## From an ion onset to a gallium–carbon bond energy

The first gallium–carbon bond energy of trimethylgallium is the energy $D$ of the step

$$\mathrm{Ga(CH_3)_3 \rightarrow Ga(CH_3)_2 + CH_3}.$$

It can be found from the photon energy at which the dimethylgallium ion appears:

$$\mathrm{Ga(CH_3)_3} + h\nu \rightarrow \mathrm{Ga(CH_3)_2^+ + CH_3} + e^- .$$

Conventions: $D$ is taken at 0 K, between ground states, with zero-point energies included. $I_R$ is the adiabatic ionization energy of the dimethylgallium radical, from its ground state to the ground state of its ion. $A$ is the photon energy at the measured onset. Energies are counted in the centre-of-mass frame, and photon recoil is left out.

Breaking the bond costs $D$, and ionizing the radical costs $I_R$. The two steps together give the ground-state products of the ionization reaction, so its lowest possible energy is

$$E_0 = D + I_R .$$

At the onset, the parent molecule may bring in internal energy $E_{th}$, and the products may carry away excess energy $E_{ex}\ge 0$. Energy conservation gives

$$A + E_{th} = D + I_R + E_{ex}.$$

The apparent bond energy $D_{app} = A - I_R$ is therefore

$$\boxed{D_{app} = D + E_{ex} - E_{th}}$$

With a cold parent and no excess energy, $D = A - I_R$. With a cold parent and some excess energy, $D_{app}$ is an upper bound on $D$. With a warm parent, it is an upper bound if $E_{ex}\ge E_{th}$.

## The question

A cold beam of trimethylgallium is ionized, and $D_{app}$ is evaluated. How does $D_{app}$ respond, in sign and size, when one of these conditions is changed and the others stay at their starting values?

1. The ions get more time to dissociate.
2. The ion's dissociation path has a reverse barrier.
3. The parent gas is warm.
4. A vertical ionization energy of the radical is subtracted in place of the adiabatic one.

The true bond energy $D$ is the same in all four cases.

## A model of the onset

The numbers below belong to a model molecule with the reaction scheme of trimethylgallium. They are not measured properties of the compound.

| Quantity | Value | Status |
|---|---:|---|
| Bond energy $D$ | 3.0 eV | assumed |
| Adiabatic ionization energy of the radical, $I_R$ | 7.0 eV | assumed |
| Adiabatic ionization energy of the parent, $I_M$ | 8.7 eV | assumed |
| Number of effective vibrational modes, $s$ | 10 | assumed |
| Rate prefactor $\nu_0$ | 10¹³ s⁻¹ | assumed |
| Time for dissociation, $\tau$ | 10⁻⁵ s | given |
| Dissociated fraction that defines the onset, $f$ | 0.01 | given |

The light is monochromatic. The analysis selects ions formed together with electrons of zero kinetic energy. Such an ion holds the internal energy

$$E = h\nu + E_{th} - I_M .$$

Let $B\ge 0$ be the reverse barrier, measured upward from the separated products. The ion must then hold at least

$$E_b = D + I_R + B - I_M$$

to dissociate. In the starting case, $B=0$ and $E_b$ is 1.300 eV.

**Rate.** Let the ion's energy be shared statistically among $s$ classical harmonic oscillators, and let dissociation require the energy $E_b$ in one particular oscillator. If that oscillator holds the fraction $x$ of $E$, the other $s-1$ have a density of states proportional to $(1-x)^{s-2}$. The normalized probability density of $x$ is $(s-1)(1-x)^{s-2}$. The rate is $\nu_0$ times the probability that $x$ exceeds $E_b/E$:

$$k(E)=\nu_0\int_{E_b/E}^{1}(s-1)(1-x)^{s-2}\,dx=\nu_0\left(1-\frac{E_b}{E}\right)^{s-1}.$$

**Onset.** With no competing decay, the fraction dissociated after time $\tau$ is $1-e^{-k\tau}$. Setting it equal to $f$ fixes the rate at the onset as $k=-\ln(1-f)/\tau$. Define

$$q=\left[\frac{-\ln(1-f)}{\nu_0\tau}\right]^{1/(s-1)} .$$

For $0<q<1$, solving the rate equation for the ion's energy at the onset gives

$$E^*=\frac{E_b}{1-q},\qquad \delta=E^*-E_b=\frac{q}{1-q}E_b .$$

The energy $\delta$ is the kinetic shift: the ion needs it above its dissociation limit in order to react within the time allowed. The excess energy above the separated products is $E_{ex}=B+\delta$, so the boxed result becomes

$$D_{app}=D+B+\delta-E_{th}.$$

**Starting case.** With $B=0$ and $E_{th}=0$, the model gives $q=$ 0.0775 and a kinetic shift of 0.109 eV. The onset lies at 10.109 eV, and $D_{app}$ is 3.109 eV. This is above the true 3.0 eV, as the upper bound requires.

## Change 1: more time to dissociate

The time $\tau$ is raised from 10⁻⁵ s to 10⁻³ s.

**Reasoning.** With more time, a slower reaction reaches the same fraction $f$. A slower reaction needs less energy above $E_b$, so the onset and $D_{app}$ move down. They can't pass below the true value, because $\delta$ stays positive.

For the size, note that $q$ varies as $\tau^{-1/(s-1)}$. A time longer by a factor of 100 lowers $q$ by a factor of 1.67. The factor $1/(1-q)$ in $\delta$ falls as well, so $\delta$ must fall by a larger factor than $q$ does.

**Calculation.** The new kinetic shift is 0.063 eV, lower by a factor of 1.72. The apparent bond energy becomes 3.063 eV, a change of -0.046 eV. The shift falls by a much smaller factor than the time grows, because the time enters through the power $1/(s-1)$.

## Change 2: a reverse barrier

The ion's path now has an assumed reverse barrier of 0.10 eV. The time is back at its starting value.

**Reasoning.** The ion must climb above the energy of the separated products, so $D_{app}$ rises. The first estimate of the rise is $B$ itself. But the barrier also raises $E_b$, and the kinetic shift is proportional to $E_b$. The total rise must therefore be greater than $B$.

**Calculation.** At fixed $q$,

$$\Delta D_{app}=B+\frac{q}{1-q}B=\frac{B}{1-q}.$$

The rise is 0.108 eV, and $D_{app}$ becomes 3.218 eV. The barrier and the kinetic shift both act upward, so the result is still an upper bound, but a looser one.

## Change 3: a warm parent gas

The parent is now at 300 K, with no reverse barrier. Each of its $s$ modes is given an assumed quantum of 20 meV. The model replaces the thermal distribution by its mean vibrational energy, passes all of this energy to the ion, and leaves out rotation.

**Reasoning.** Energy already in the molecule needn't come from the photon. The ion must still reach the same $E^*$, so the onset falls by the full amount $E_{th}$.

For the size, write $u=\varepsilon/(k_BT)$, where $\varepsilon$ is the quantum of a mode. The mean energy above the zero-point level is

$$E_{th}=s\,\frac{\varepsilon}{e^{u}-1}.$$

Since $e^u-1>u$, this is below the classical value $s k_BT$, which is 0.259 eV here. The fall must be smaller than that.

**Calculation.** The mean vibrational energy is 0.171 eV. It takes $D_{app}$ down to 2.938 eV, which is below the true 3.0 eV. The upper bound has failed because $E_{th}$ exceeds the kinetic shift.

The energy balance also supplies the repair. Because $E_{ex}\ge0$,

$$D\le D_{app}+E_{th}.$$

Adding the thermal energy back gives 3.109 eV, the bound obtained with the cold parent.

## Change 4: a vertical ionization energy

The parent is cold again. The value subtracted from $A$ is now a vertical ionization energy, taken at the band maximum for radicals in their ground state. It is assumed to lie 0.15 eV above $I_R$.

**Reasoning.** The vertical value can't be below $I_R$, since $I_R$ is the lowest energy that ionizes a ground-state radical. Subtracting a larger number lowers $D_{app}$ by the difference. The measured onset doesn't move, because the reaction itself is unchanged.

**Calculation.** The apparent bond energy falls by 0.15 eV to 2.959 eV. This is again below $D$: the error in the subtraction exceeds the kinetic shift. The upper bound therefore needs the adiabatic ionization energy, even when the parent is cold.

Compared with the true $D$, the apparent bond energy stays too high at every time plotted for the cold parent, with or without the reverse barrier, but crosses from too high to too low for the warm parent and for the vertical ionization energy. The curves show $D_{app}$ against $\tau$, each with at most one of the changes 2 to 4 made: a barrier of 0.10 eV, a parent at 300 K, or an ionization energy too large by 0.15 eV; $s$, $\nu_0$ and $f$ keep their values. At short times the kinetic shift is large enough to hide the last two errors, and at the starting $\tau$ it no longer is.

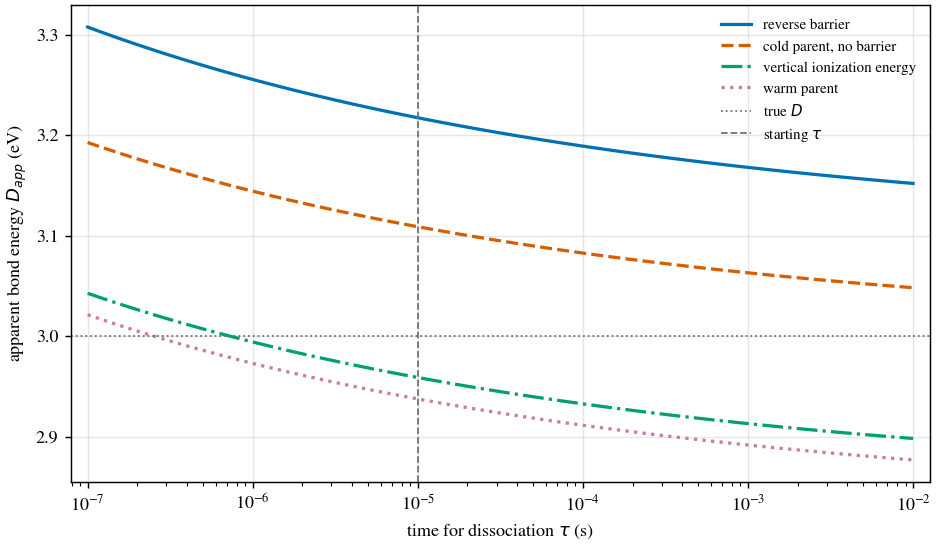

## What the shifts do to a predicted decomposition rate

Suppose a reactor model describes the loss of the first methyl group by a rate constant proportional to $e^{-D/(k_BT_r)}$, with a fixed prefactor. If $D_{app}$ is entered in place of $D$, the predicted rate constant is multiplied by

$$r=\exp\left[-\frac{D_{app}-D}{k_BT_r}\right].$$

For a given gas temperature $T_r$ of 900 K, the five cases compare as follows.

| Case | $D_{app}$ (eV) | $D_{app}-D$ (eV) | Rate factor $r$ |
|---|---:|---:|---:|
| Starting case | 3.109 | 0.109 | 0.245 |
| More time | 3.063 | 0.063 | 0.442 |
| Reverse barrier | 3.218 | 0.218 | 0.0605 |
| Warm parent | 2.938 | -0.062 | 2.23 |
| Vertical ionization energy | 2.959 | -0.041 | 1.69 |

A positive error in the bond energy makes the predicted decomposition too slow, and a negative error makes it too fast. The signs follow from the energy balance: excess energy raises $D_{app}$, while thermal energy in the parent and an ionization energy that is too large lower it.